Dear colleague,

The temperature of holes in a strong field follows from one energy balance, and a single misplaced mobility in it spoils both the temperature and the drift velocity. I set out the faulty version first, then the repair, with numbers for a model of holes in germanium.

**Premises and conventions**

The field is uniform and steady, and the lattice stays at $T_L$. The holes occupy one isotropic parabolic band, are nondegenerate and have temperature $T_h$. Their mean energy is taken as $\tfrac32 k_BT_h$, with the kinetic energy of the drift left out. Generation and recombination are left out too. The energy relaxation time $\tau$ is constant, and the mobility is

$$\mu(T_h)=\mu_0\,\frac{T_L}{T_h}.$$

Here $q>0$ is the elementary charge, and $E$ and $v=\mu(T_h)E$ are magnitudes. I use the abbreviations

$$x=\frac{T_h}{T_L},\qquad u=\frac{E}{E_c},\qquad E_c^2=\frac{3k_BT_L}{2q\mu_0\tau}.$$

**An attempt that is wrong**

*This derivation contains an error, and its results are false.* Equate the Joule heat per hole to the loss to the lattice:

$$q\mu_0E^2=\frac{3k_B(T_h-T_L)}{2\tau}.$$

Division by $3k_BT_L/(2\tau)$ gives

$$x_{\rm w}=1+u^2 .$$

The temperature then rises as $E^2$ without limit. Inserting it in the mobility gives the velocity

$$v_{\rm w}=\frac{\mu_0E}{x_{\rm w}}=\mu_0E_c\,\frac{u}{1+u^2},$$

which peaks at $E=E_c$ with the value $\mu_0E_c/2$ and then falls towards zero. *Both results are wrong.*

**The symptom**

Check the energy account with the attempt's own velocity. The field does work on each hole at the rate

$$qEv_{\rm w}=q\mu_0E_c^2\,\frac{u^2}{1+u^2},$$

which never exceeds $q\mu_0E_c^2$. The loss at temperature $x_{\rm w}T_L$ is $q\mu_0E_c^2u^2$, which grows without bound. The holes would give away $x_{\rm w}$ times the power they receive, so the state cannot be steady at any nonzero field.

**The faulty line**

The fault is in the first equation of the attempt. The power supplied to a hole is force times drift velocity, $qEv$, and that velocity contains $\mu(T_h)$. The attempt used $\mu_0$ for the heating and $\mu(T_h)$ for the motion.

**The mended derivation**

With the same mobility in both places, the balance reads

$$q\mu_0\frac{T_L}{T_h}E^2=\frac{3k_B(T_h-T_L)}{2\tau}.$$

Division by $3k_BT_L/(2\tau)$ and multiplication by $x$ give

$$x(x-1)=u^2 .$$

One root of this quadratic is negative for $u>0$. The positive one is

$$\boxed{\frac{T_h}{T_L}=\frac12\left[1+\sqrt{1+4\left(\frac{E}{E_c}\right)^2}\,\right]}$$

For $u\gg1$ this tends to $x\simeq u$, so the temperature rises linearly with the field. Since $u=\sqrt{x(x-1)}$, the velocity $v=\mu_0E_c\,u/x$ becomes

$$v=\mu_0E_c\sqrt{1-\frac{T_L}{T_h}} .$$

It increases with $T_h$, hence with $E$, and approaches

$$\boxed{v_{\rm sat}=\mu_0E_c=\sqrt{\frac{3k_BT_L\mu_0}{2q\tau}}}$$

The same formulas hold for electrons under the same premises, with $E$ and $v$ as magnitudes.

**The size of the error**

Substituting $u^2=x(x-1)$ in the wrong temperature gives

$$\frac{x_{\rm w}}{x}=\frac{v}{v_{\rm w}}=x-1+\frac1x .$$

The slip therefore overstates the temperature and understates the velocity by the same factor. It overstates the temperature rise $T_h-T_L$ by the factor $x$.

For the model of holes in germanium, take $T_L$ = 300 K and a field of 20000 V/cm. I assume a low-field mobility of 2000 cm²/(V s) and an energy relaxation time of 1 ps. The numbers below belong to this model and are not measured properties of germanium. They give $E_c$ = 4400 V/cm and $v_{\rm sat}$ = 8.81 × 10⁶ cm/s.

| Quantity | Wrong attempt | Mended derivation |
|---|---:|---:|
| Hole temperature (K) | 6490 | 1520 |
| Drift velocity (cm/s) | 1.85 × 10⁶ | 7.89 × 10⁶ |

The temperature is too high, and the velocity too low, by a factor of 4.27. The temperature rise is too large by a factor of 5.07. In the wrong attempt the loss exceeds the supplied power by a factor of 21.6.

The drift velocity in both versions is plotted against the field for this model, with $T_L$ = 300 K, $\mu_0$ = 2000 cm²/(V s) and $\tau$ = 1 ps held fixed. The two curves start out together, but the wrong one peaks at $E_c$ and then falls, while the mended one keeps rising towards $v_{\rm sat}$.

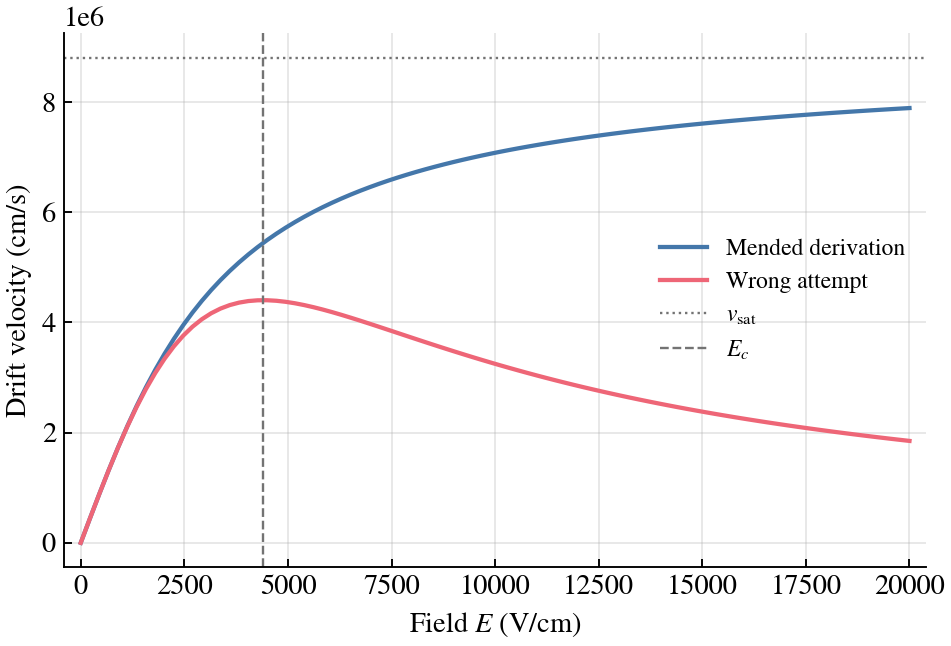

A check at low field would not reveal the slip as readily: expanding the square root gives $x=1+u^2-u^4+\dots$, so the two temperatures agree through order $E^2$ and first differ at order $E^4$. The test that exposes it at any nonzero field is to compute $qEv$ from the final velocity and compare it with the loss.